# Shot-noise energy limit of coherent matrix multiplication

**Claim.** A lossless mesh applies a real $N\times N$ orthogonal matrix to a vector encoded in coherent light. With $n$ signal photons spread evenly over the outputs and ideal homodyne detection, the relative rms error per output is

$$\varepsilon=\sqrt{\frac{N}{4n}} ,$$

and the signal energy per multiplication is

$$E=\frac{h\nu}{4N\varepsilon^{2}} .$$

The energy of the local oscillator is not part of $E$.

## 1. Premises and conventions

1. **Modes.** Each of the $N$ input waveguides carries one pulse, all in the same temporal mode. The annihilation operators obey $[a_j,a_k^\dagger]=\delta_{jk}$ and $[a_j,a_k]=0$. The pulse is narrowband, so each photon is assigned the energy $h\nu$ with $\nu=c/\lambda$, where $\lambda$ is the vacuum wavelength.
2. **Mesh.** The output operators are $b_i=\sum_j U_{ij}a_j$ with real $U_{ij}$. No light is lost and no other mode enters.
3. **Encoding.** The real input vector $x$ is written as coherent amplitudes $\alpha_j=\kappa x_j$, with one scale factor $\kappa>0$. The signal photon number is the mean $n=\sum_j\alpha_j^2$.
4. **Detection.** Each output meets its own local-oscillator pulse on a balanced lossless beam splitter. The local oscillator is in a coherent state of real amplitude $\gamma>0$, known exactly, and in the same temporal mode. Two detectors of unit quantum efficiency count the photons without added noise.
5. **Even spread.** The output amplitudes $\beta_i$ satisfy $\beta_i^2=n/N$. Their signs are free.
6. **Ideal homodyne limit.** $\gamma\to\infty$ at fixed $\beta_i$.

The output operators must obey the same commutators as the inputs:

$$[b_i,b_k^\dagger]=\sum_j U_{ij}U_{kj}=\delta_{ik}.$$

Hence $UU^{T}=1$. Since $U$ is square, $U^{T}U=1$ as well, and $U$ is orthogonal.

## 2. The mesh multiplies the amplitudes

The input state is a product of coherent states,

$$|\psi\rangle=e^{-n/2}\exp\Big(\sum_j\alpha_j a_j^\dagger\Big)|0\rangle .$$

Invert the mesh relation with $U^{T}U=1$:

$$a_j=\sum_i U_{ij}b_i ,\qquad a_j^\dagger=\sum_i U_{ij}b_i^\dagger .$$

Insert this in the exponent:

$$\sum_j\alpha_ja_j^\dagger=\sum_i\Big(\sum_jU_{ij}\alpha_j\Big)b_i^\dagger=\sum_i\beta_ib_i^\dagger,\qquad \beta_i=\sum_jU_{ij}\alpha_j .$$

The photon number is conserved:

$$\sum_i\beta_i^2=\alpha^{T}U^{T}U\alpha=\sum_j\alpha_j^2=n .$$

The vacuum of the $a_j$ is also the vacuum of the $b_i$, because each $b_i$ is a sum of annihilation operators. The $b_i^\dagger$ commute with one another, so the exponential factorises:

$$|\psi\rangle=\prod_i e^{-\beta_i^2/2}e^{\beta_i b_i^\dagger}|0\rangle .$$

Two consequences follow.

- The outputs carry $\beta=\kappa Ux=\kappa y$, where $y=Ux$ is the wanted product.
- The output state is again a product of coherent states. Measurements made separately on different outputs therefore have independent noise.

## 3. Photon counts in a coherent state

Expand one factor in number states, using $(b^\dagger)^m|0\rangle=\sqrt{m!}\,|m\rangle$:

$$e^{-\beta^2/2}e^{\beta b^\dagger}|0\rangle=e^{-\beta^2/2}\sum_{m=0}^{\infty}\frac{\beta^m}{\sqrt{m!}}|m\rangle .$$

The probability of $m$ counts is

$$P(m)=e^{-\mu}\frac{\mu^m}{m!},\qquad \mu=\beta^2 .$$

This is a Poisson distribution. Its factorial moments are

$$\langle m\rangle=\mu,\qquad \langle m(m-1)\rangle=\mu^2 .$$

Therefore

$$\operatorname{Var}m=\langle m(m-1)\rangle+\langle m\rangle-\langle m\rangle^2=\mu .$$

The variance of the count equals its mean. This is the shot noise used below.

## 4. Homodyne readout of one output

Take one output and drop its index. Let $l$ be the annihilation operator of the local oscillator. The balanced beam splitter gives

$$c_\pm=\frac{l\pm b}{\sqrt2}.$$

This is a real orthogonal map of two modes, so the result of section 2 applies. The two ports carry independent coherent states with amplitudes $(\gamma\pm\beta)/\sqrt2$. Their counts $m_\pm$ are independent Poisson variables with means

$$\mu_\pm=\frac{(\gamma\pm\beta)^2}{2}.$$

Form the difference $D=m_+-m_-$. Its mean is

$$\langle D\rangle=\mu_+-\mu_-=2\gamma\beta .$$

Variances of independent variables add, also in a difference:

$$\operatorname{Var}D=\mu_++\mu_-=\gamma^2+\beta^2 .$$

Since $\gamma$ is known, define the estimator

$$\hat\beta=\frac{D}{2\gamma}.$$

It is unbiased, $\langle\hat\beta\rangle=\beta$, and its mean has the sign of $\beta$. Its variance is

$$\operatorname{Var}\hat\beta=\frac{\gamma^2+\beta^2}{4\gamma^2}=\frac14+\frac{\beta^2}{4\gamma^2}. \tag{1}$$

In the ideal homodyne limit (premise 6),

$$\operatorname{Var}\hat\beta\to\frac14 . \tag{2}$$

The noise no longer depends on the signal or on the local oscillator.

**Check by operators.** With the convention $X=(b+b^\dagger)/2$, the coherent state has $\langle X\rangle=\beta$. Normal ordering gives

$$\langle X^2\rangle=\frac{\langle b^2+b^{\dagger2}+2b^\dagger b+1\rangle}{4}=\beta^2+\frac14 .$$

The variance of $X$ is $1/4$, in agreement with (2). The factor $1/4$ belongs to amplitudes normalised so that $\beta^2$ is a photon number.

## 5. Relative error per output

The computed result is $\hat y_i=\hat\beta_i/\kappa$, and the true value is $y_i=\beta_i/\kappa$. The factor $\kappa$ cancels in the relative error. For $\beta_i\neq0$ define

$$\varepsilon_i^2=\frac{\langle(\hat y_i-y_i)^2\rangle}{y_i^2}=\frac{\operatorname{Var}\hat\beta_i}{\beta_i^2}.$$

With (2),

$$\varepsilon_i^2=\frac{1}{4\beta_i^2}.$$

With the even spread of premise 5, $\beta_i^2=n/N$, and all outputs share one error:

$$\boxed{\;\varepsilon=\sqrt{\frac{N}{4n}}\;} \tag{3}$$

**Uneven outputs.** Two averages show what the even spread does.

*Error of the whole vector.* Divide the summed squared error by the squared length of the output:

$$\frac{\sum_i\operatorname{Var}\hat\beta_i}{\sum_i\beta_i^2}=\frac{N/4}{n}=\frac{N}{4n}.$$

This ratio equals $\varepsilon^2$ of (3) for any spread. Premise 5 is not needed for it.

*Mean of the squared relative errors.* For nonzero outputs the Cauchy–Schwarz inequality gives

$$\Big(\sum_i\beta_i^2\Big)\Big(\sum_i\frac1{\beta_i^2}\Big)\ge N^2 ,$$

so that

$$\frac1N\sum_i\varepsilon_i^2=\frac1{4N}\sum_i\frac1{\beta_i^2}\ge\frac{N}{4n}.$$

Equality holds when all $\beta_i^2$ are equal. At fixed $n$ the even spread minimises this average.

## 6. Why this is a limit for coherent encoding

Could another measurement of the same output light do better? The quantum Cramér–Rao theorem answers this for estimators that are unbiased for all real vectors $\beta$ in an open region.

For real amplitudes the number-state expansion gives the overlap of two coherent states:

$$\langle\beta|\beta'\rangle=e^{-(\beta^2+\beta'^2)/2}\sum_m\frac{(\beta\beta')^m}{m!}=e^{-(\beta-\beta')^2/2}.$$

For the product state of $N$ outputs the overlap is

$$G(\beta,\beta')=\exp\Big[-\frac12\sum_i(\beta_i-\beta_i')^2\Big].$$

Write $\partial_i$ for the derivative with respect to $\beta_i$. The quantum Fisher information matrix of a pure state is

$$F_{ik}=4\operatorname{Re}\big(\langle\partial_i\psi|\partial_k\psi\rangle-\langle\partial_i\psi|\psi\rangle\langle\psi|\partial_k\psi\rangle\big).$$

Both terms follow from $G$, evaluated at $\beta'=\beta$:

$$\langle\psi|\partial_k\psi\rangle=\frac{\partial G}{\partial\beta_k'}=(\beta_k-\beta_k')G\Big|_{\beta'=\beta}=0,$$

$$\langle\partial_i\psi|\partial_k\psi\rangle=\frac{\partial^2G}{\partial\beta_i\,\partial\beta_k'}\Big|_{\beta'=\beta}=\delta_{ik}.$$

Hence $F_{ik}=4\delta_{ik}$. The theorem states that the covariance matrix of the estimators is at least $F^{-1}$. Its diagonal elements give

$$\operatorname{Var}\hat\beta_i\ge\frac14 .$$

Homodyne detection reaches this bound in the limit (2). The bound also covers joint measurements on all outputs, and measurements with auxiliary light whose state does not depend on $\beta$. Within the stated encoding and unbiasedness, a relative error $\varepsilon$ at every output thus requires $\beta_i^2\ge1/(4\varepsilon^2)$. Summation over the outputs gives

$$n\ge\frac{N}{4\varepsilon^2}. \tag{4}$$

## 7. Energy per multiplication

At the limit, (3) fixes the photon number:

$$n=\frac{N}{4\varepsilon^2}.$$

The signal energy for one matrix-vector product is

$$W=n\,h\nu=\frac{N\,h\nu}{4\varepsilon^2}.$$

Each output is a sum of $N$ products,

$$y_i=\sum_{j=1}^{N}U_{ij}x_j ,$$

and there are $N$ outputs. One pass performs $N^2$ real multiplications. Division gives

$$\boxed{\;E=\frac{W}{N^2}=\frac{h\nu}{4N\varepsilon^2}\;} \tag{5}$$

**Reading the result.**

- Each output needs $n/N=1/(4\varepsilon^2)$ photons, whatever the size of the matrix.
- These photons read out a sum of $N$ products at once. That is the origin of the factor $1/N$ in (5).
- The number of photons per multiplication is $E/(h\nu)=1/(4N\varepsilon^2)$. It is below one when $N>1/(4\varepsilon^2)$. No single product is measured, so this contradicts nothing: the noise enters once per sum.
- Halving $\varepsilon$ at fixed $N$ multiplies $E$ by four.

**Repetition gives no saving.** Divide the same $n$ photons among $K$ identical passes and average the $K$ results. Each pass has the squared relative error $N/(4n/K)=KN/(4n)$. The average of $K$ independent results has this value divided by $K$, which is $N/(4n)$ again. The total energy for a given error is unchanged.

## 8. What the local oscillator adds

The limit $\gamma\to\infty$ makes the local-oscillator energy grow without bound, so $E$ cannot stand for the total optical energy. Equation (1) gives the total at finite $\gamma$.

Let $s=n/N$ be the signal photons per output and $L=\gamma^2$ the local-oscillator photons per output. Divide (1) by $\beta^2=s$:

$$\varepsilon^2=\frac14\Big(\frac1s+\frac1L\Big). \tag{6}$$

The Cauchy–Schwarz inequality gives

$$(s+L)\Big(\frac1s+\frac1L\Big)\ge4 .$$

By (6) the second bracket is $4\varepsilon^2$. Therefore

$$s+L\ge\frac1{\varepsilon^2},$$

with equality at $s=L=1/(2\varepsilon^2)$. All $N$ outputs together use $N(s+L)$ photons for $N^2$ multiplications. The smallest total for the estimator $D/(2\gamma)$ is

$$E_{\text{tot}}=\frac{h\nu}{N\varepsilon^2}=4E . \tag{7}$$

At this minimum the signal itself uses twice the energy (5), and the local oscillator uses the same amount again. The scaling with $N$ and $\varepsilon$ is that of (5).

## 9. Illustration: a projected large mesh

Consider a projected lossless mesh with $N=$ 1000, operated at a vacuum wavelength of 1550 nm, with a permitted relative rms error of 10 % per output. The premises of section 1 define the model. Modulators, phase shifters and electronics are outside the energy count.

**Photon energy.** The frequency is $\nu=c/\lambda=$ 1.93 × 10¹⁴ Hz, and

$h\nu=$ 1.28 × 10⁻¹⁹ J $=$ 0.800 eV.

**Photons.** Each output needs $1/(4\varepsilon^2)=$ 25 signal photons. The whole input vector needs $n=N/(4\varepsilon^2)=$ 25000 photons.

**Energy of one matrix-vector product.** $W=n\,h\nu=$ 3.20 × 10⁻¹⁵ J.

**Energy per multiplication.** Division by $N^2$ gives

$E=h\nu/(4N\varepsilon^2)=$ 3.20 × 10⁻²¹ J $=$ 0.0200 eV.

This corresponds to 0.0250 signal photons per multiplication, which is less than one. With the local oscillator included, the smallest total from (7) is $E_{\text{tot}}=$ 1.28 × 10⁻²⁰ J per multiplication.

The plot below shows the signal energy per multiplication (5) against $N$ for three permitted errors, at a fixed vacuum wavelength of 1550 nm and without the local oscillator. Each curve falls as $1/N$, and a smaller error shifts it upwards. The curves cross the photon energy $h\nu$ at $N=1/(4\varepsilon^2)$, which is 25 for an error of 10 % and 2500 for 1 %; beyond the crossing, less than one signal photon is spent per multiplication.

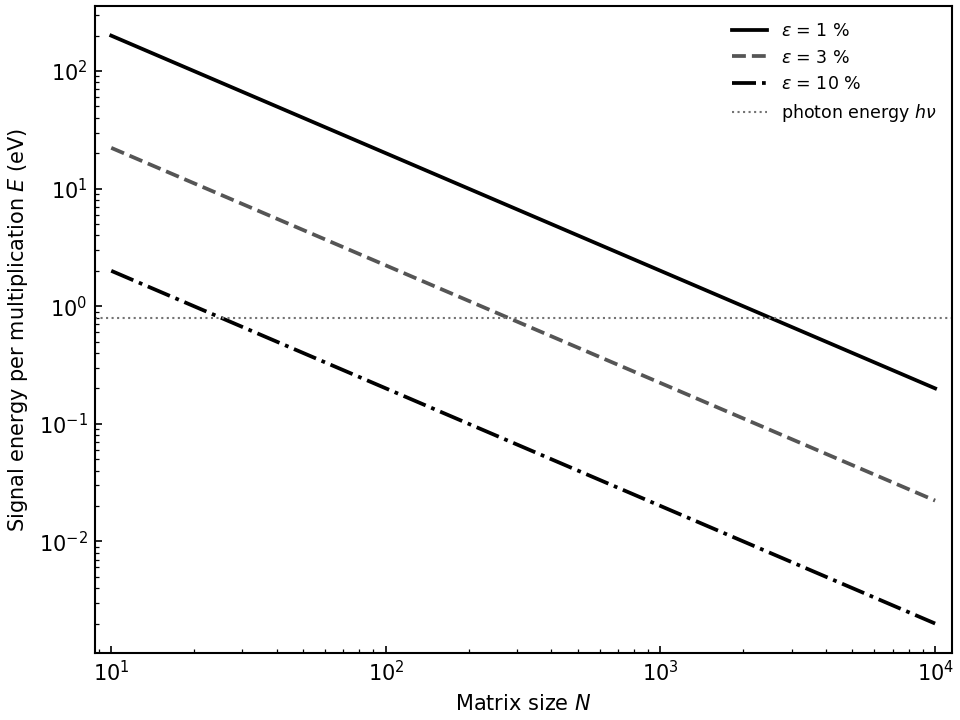

